Dear colleague,

The height and the position of a deposition peak in a linear sweep follow from diffusion and one rate law. I derive them in five problems and apply them in two more to a model of your suppressed copper bath.

These are my premises. A planar electrode of fixed area at $x=0$ faces a still, semi-infinite solution at temperature $T$. The metal ion has the concentration $C(x,t)$, equal to $c$ in the bulk and to $C_s$ at the surface, and moves by diffusion alone with a constant coefficient $D$. Each ion takes up $n$ electrons. I count the flux $J$ into the electrode and the cathodic current density $j=nFJ$ as positive. The current contains no double-layer charging, and the electrode potential $E$ contains no ohmic drop. Deposition is irreversible and of first order:

$$J=k(E)\,C_s,\qquad k(E)=k_0\,e^{-\alpha f(E-E^0)},\qquad f=\frac{F}{RT}. \tag{1}$$

Here $F$ is the Faraday constant, $R$ the gas constant, $E^0$ the formal potential of the couple and $k_0$ the rate constant at $E^0$. The transfer coefficient $\alpha>0$ is the whole coefficient in the exponent and takes no further factor $n$. There is no nucleation step, and $k_0$ and $\alpha$ stay constant as the deposit grows.

The sweep is $E=E_i-vt$ with $v>0$. In Problems 1 to 4 I extend it back to $t\to-\infty$, where $k$ vanishes and the solution is uniform, and I call this the ideal sweep.

### Problem 1. The depletion caused by a given flux

Find the concentration when the electrode has been drawing the flux $J=Ae^{pt}$, with $p>0$, since $t\to-\infty$. Then express $C_s$ in a form that holds for a sum of such fluxes.

**Solution.** We need $\partial C/\partial t=D\,\partial^2C/\partial x^2$, with $D\,\partial C/\partial x=J$ at $x=0$ and $C\to c$ far away. Try $C=c-Be^{pt-qx}$ with $q>0$. The diffusion equation gives $q=\sqrt{p/D}$, and the surface condition gives $DqB=A$. Hence

$$C=c-\frac{A}{\sqrt{Dp}}\,\exp\!\left(pt-x\sqrt{p/D}\right). \tag{2}$$

Since $\int_0^\infty e^{-p\tau}\tau^{-1/2}\,d\tau=\sqrt{\pi/p}$, the surface value can be written

$$C_s(t)=c-\frac{1}{\sqrt{\pi D}}\int_0^\infty\frac{J(t-\tau)}{\sqrt{\tau}}\,d\tau. \tag{3}$$

This form no longer contains $p$. The diffusion equation is linear, so (3) holds for an absolutely convergent sum of such fluxes whose rates $p$ have a positive lower bound.

### Problem 2. One curve for all sweeps

Combine (1) and (3) into an equation without parameters.

**Solution.** During the sweep the rate constant grows as $k=k(E_i)e^{bt}$, with

$$b=\alpha f v.$$

The velocity formed from $D$ and $b$ is $\sqrt{Db}$. I measure both the rate constant and the flux against it:

$$u=\ln\frac{k}{\sqrt{Db}}=\ln\frac{k_0}{\sqrt{Db}}-\alpha f(E-E^0),\qquad J=c\sqrt{Db}\;\psi(u). \tag{4}$$

Then $du/dt=b$, and (1) becomes $C_s/c=\psi e^{-u}$. Put this into (3) and substitute $w=b\tau$. The factors $\sqrt{D}$ and $\sqrt{b}$ cancel, leaving

$$\psi(u)\,e^{-u}=1-\frac{1}{\sqrt{\pi}}\int_0^\infty\frac{\psi(u-w)}{\sqrt{w}}\,dw. \tag{5}$$

None of $c$, $D$, $k_0$, $\alpha$ or $v$ appears in (5). All ideal sweeps therefore trace one curve $\psi(u)$, stretched and displaced according to (4).

### Problem 3. The curve and its maximum

Solve (5), and locate the peak and the point of half height before it.

**Solution.** Early in the sweep $C_s\to c$, so $\psi\to e^u$. I therefore try $\psi=\sum_{m\ge1}a_me^{mu}$. By the integral of Problem 1, the operation $\pi^{-1/2}\int_0^\infty dw\,w^{-1/2}$ turns $e^{m(u-w)}$ into $e^{mu}/\sqrt m$, and (5) reads

$$\sum_{m\ge1}a_me^{(m-1)u}=1-\sum_{m\ge1}\frac{a_m}{\sqrt m}\,e^{mu}.$$

Equal powers of $e^u$ give $a_1=1$ and $a_{m+1}=-a_m/\sqrt m$, so that

$$\psi(u)=\sum_{m=1}^\infty\frac{(-1)^{m-1}}{\sqrt{(m-1)!}}\;e^{mu}. \tag{6}$$

The ratio of successive terms has the magnitude $e^u/\sqrt m$, which tends to zero. The series thus converges absolutely for every $u$, and this justifies the integration term by term. Sixty terms give:

| $u$ | $\psi$ | $C_s/c$ |
|---|---|---|
| −2 | 0.119 | 0.877 |
| −1 | 0.261 | 0.711 |
| 0 | 0.439 | 0.439 |
| 1 | 0.492 | 0.181 |

Between $u=0$ and $u=1$ the derivative of the series passes through zero with negative curvature. This is the peak:

$$u_p=0.7804,\qquad \psi_p=\psi(u_p)=0.4958.$$

The first omitted term there is 5.2 × 10⁻²¹, and it bounds the remainder of (6) because the later terms alternate and decrease. At the peak the surface concentration has fallen to the fraction $\sigma_p=\psi_pe^{-u_p}=0.227$ of the bulk value. On the rising side, $\psi=\psi_p/2$ is reached at $u_h=-1.077$.

The flux reaches its maximum only after the solution at the surface has lost most of its ions. The plot shows $\psi$ from (6) and $C_s/c=\psi e^{-u}$ against $u$, which grows as the potential falls; both curves hold for every ideal sweep. Up to $u_p$ the growth of the rate constant outweighs the depletion, but once $C_s/c$ drops below $\sigma_p=0.227$ the depletion wins and the flux declines.

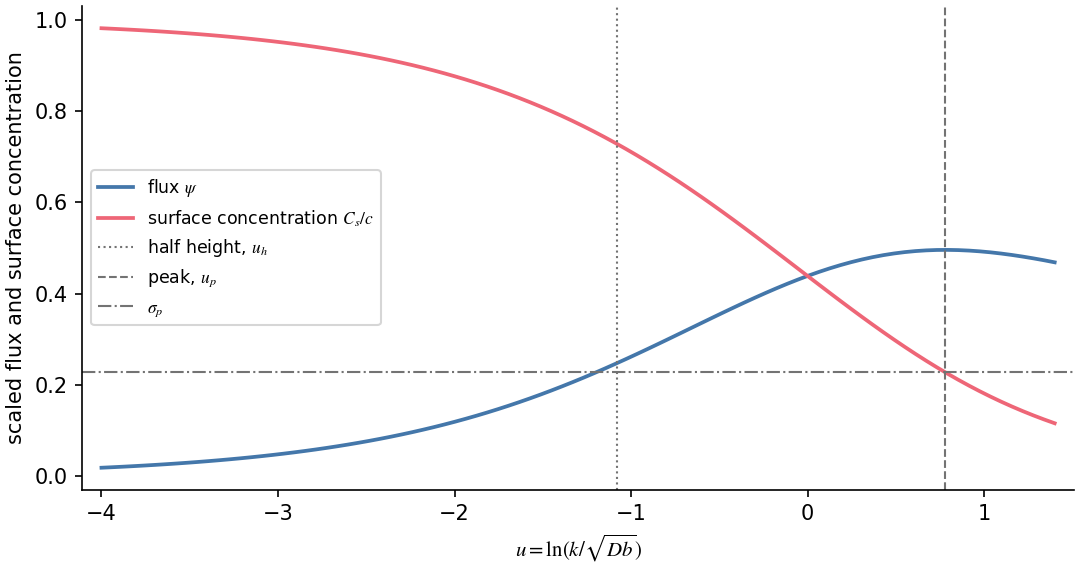

### Problem 4. Peak current, peak potential and shift

Translate the peak into the quantities you record, and find how they depend on the sweep rate.

**Solution.** The second relation of (4), with $j=nFJ$ and $b=\alpha Fv/RT$, gives the peak current density

$$j_p=\psi_p\,nFc\sqrt{Db}=0.496\;nFc\sqrt{\frac{\alpha FDv}{RT}}. \tag{7}$$

Setting $u=u_p$ in the first relation and solving for $E$ gives the peak potential

$$E_p=E^0-\frac{RT}{\alpha F}\left[u_p+\ln\!\left(\frac{1}{k_0}\sqrt{\frac{\alpha FDv}{RT}}\right)\right]. \tag{8}$$

The height is independent of $k_0$, and the position is independent of $c$. The sweep rate enters the bracket as $\tfrac12\ln v$, so

$$\frac{dE_p}{d\log_{10}v}=-\frac{\ln 10}{2}\,\frac{RT}{\alpha F}=-2.303\,\frac{RT}{2\alpha F}. \tag{9}$$

The peak moves negative by half the Tafel slope $(\ln10)RT/\alpha F$ for each decade of sweep rate. The half arises because the peak occurs at $k=e^{u_p}\sqrt{Db}$: a tenfold faster sweep needs a rate constant larger by $\sqrt{10}$.

The potential $E_{p/2}$ of half height precedes the peak by

$$E_{p/2}-E_p=(u_p-u_h)\frac{RT}{\alpha F}=1.857\,\frac{RT}{\alpha F}, \tag{10}$$

whatever the sweep rate. Finally, (1) at the peak reads $j_p=\sigma_p\,nFc\,k(E_p)$. If you plot $\log_{10}j_p$ against $E_p$ for several sweep rates, the points lie on a line parallel to the Tafel line of the undepleted solution, lowered by the factor $\sigma_p$.

### Problem 5. A finite start and the reverse reaction

Your sweep starts at $t=0$ from a uniform solution, at a potential $E_i$ positive of $E_p$, and the metal can dissolve. Replace (1) by a law that vanishes at the Nernst equilibrium,

$$J=k\,(C_s-c_{\rm eq}),\qquad c_{\rm eq}(E)=c^\circ e^{nf(E-E^0)},$$

where $c^\circ$ is the standard concentration to which $E^0$ refers. Bound the difference between this current and that of the ideal sweep at $E_p$.

**Solution.** Let a tilde mark the new solution, and put $W=\tilde C-C$. This difference obeys the diffusion equation, vanishes far away, and satisfies

$$D\,\frac{\partial W}{\partial x}=k\,(W-c_{\rm eq})\quad\text{at }x=0.$$

At $t=0$ it equals the depletion $c-C$ that the ideal sweep has already produced. In the ideal sweep $0\le C\le c$, so $J\le kc$. By the comparison principle for the diffusion equation, the depletion is at most that caused by the flux $kc$. This flux is an exponential with $p=b$, so (2) gives $0\le W(x,0)\le c\,e^{u_i}$, where $u_i$ is the value of $u$ at $E_i$.

The surface condition drives $W$ towards $c_{\rm eq}$, which is positive and falls during the sweep. The maximum principle then keeps $W$ between $0$ and $c\varepsilon$, with

$$\varepsilon=\max\left(e^{u_i},\ \frac{c_{\rm eq}(E_i)}{c}\right).$$

The two fluxes differ by $k(W-c_{\rm eq})$, taken at the surface. Both $W$ and $c_{\rm eq}$ lie between $0$ and $c\varepsilon$, so the magnitude of this difference is at most $kc\varepsilon$. Dividing by the ideal peak flux $kc\sigma_p$ gives

$$\frac{|\tilde\jmath(E_p)-j_p|}{j_p}\le\frac{\varepsilon}{\sigma_p}. \tag{11}$$

A more positive start lowers the first entry of $\varepsilon$ and raises the second. To make the bound small, choose $E_i$ where deposition is still slow compared with diffusion and $c_{\rm eq}$ is already small compared with $c$.

### Problem 6. The suppressed copper bath

Take the reduction $\mathrm{Cu^{2+}}+2e^-\to\mathrm{Cu}$, with $n=2$, in a sulfate bath containing poly(ethylene glycol) (PEG) and chloride. The copper content is $c$ = 10 mol/m³, the temperature is 298.15 K, and $c^\circ$ = 1000 mol/m³. The sweep starts at $E_i-E^0$ = −150 mV.

I model the bath by the premises above, with the assumed values $D$ = 5 × 10⁻⁶ cm²/s and $\alpha$ = 0.5, and an assumed rate constant of 10⁻⁵ cm/s at $E^0$ on film-free copper. I represent the PEG–chloride suppressor by a uniform film that carries no current of its own and multiplies the rate constant by an assumed constant factor $s$ = 0.01. All results below belong to this model. Find the peaks at 10, 100 and 1000 mV/s, and the effect of the film.

**Solution.** With the film, $k_0$ = 1.0 × 10⁻⁷ cm/s. The potential scale is $RT/\alpha F$ = 51.4 mV. At 100 mV/s we have $b$ = 1.95 s⁻¹ and $\sqrt{Db}$ = 0.00312 cm/s. Equations (7), (8) and (11) give:

| $v$ (mV/s) | $j_p$ (mA/cm²) | $E_p-E^0$ (mV) | bound (11) (%) |
|---|---|---|---|
| 10 | 0.944 | −513 | 0.827 |
| 100 | 2.98 | −572 | 0.374 |
| 1000 | 9.44 | −631 | 0.374 |

Each decade multiplies the height by $\sqrt{10}$ and moves the peak negative by 59.2 mV. The width (10) stays at 95.4 mV. The finite start and dissolution together change the current at $E_p$ by less than 1% at all three rates.

The film enters through $k_0$, which is absent from (7). In the ideal sweep it therefore leaves the height, the width and the shift per decade unchanged, and displaces the whole wave negative by $(RT/\alpha F)\ln(1/s)$ = 237 mV. Lowering the copper content at fixed $s$ reduces the current in proportion and leaves $E_p-E^0$ where it was.

### Problem 7. Reading the bath from its peaks

(a) Suppose you record these made-up readings at the same $c$ and $T$: $E_p-E^0$ = −540 mV at 10 mV/s, and $E_p-E^0$ = −606 mV with $j_p$ = 2.7 mA/cm² at 100 mV/s. Find $\alpha$, $D$ and $k_0$.

(b) Let the film of Problem 6 instead loosen as the potential falls, following it without delay, so that its factor is $s\,e^{-\gamma f(E-E^0)}$ with an assumed $\gamma$ = 0.1. What changes?

**Solution.** (a) The peak moves negative by 66 mV in one decade, so (9) gives $\alpha$ = 0.448. With $b=\alpha fv$ for the faster sweep, (7) and (8) invert to

$$D=\frac1b\left(\frac{j_p}{\psi_p\,nFc}\right)^2,\qquad k_0=\sqrt{Db}\;e^{\,u_p+\alpha f(E_p-E^0)}.$$

These give $D$ = 4.57 × 10⁻⁶ cm²/s and $k_0$ = 1.6 × 10⁻⁷ cm/s. Two predictions remain for you to test the model with: a width of 106 mV, and a peak of 0.854 mA/cm² in the slower sweep.

(b) The rate constant keeps the form (1), with $\alpha+\gamma$ in place of $\alpha$, so (7) to (10) hold with that replacement. At 100 mV/s the peak is now 3.27 mA/cm² at $E_p-E^0$ = −480 mV, and it moves negative by 49.3 mV per decade. The film factor has risen to 0.065 at the peak, so the film still suppresses up to that point.

Both the shift and the width now return $\alpha+\gamma$, so their agreement does not show that the film is independent of potential. If you put the film-free $\alpha$ into (7), you overestimate $D$ by the factor $1+\gamma/\alpha$ = 1.2. If you use the coefficient obtained from the peak shift in the suppressed bath itself, (7) returns the model's $D$ for either film.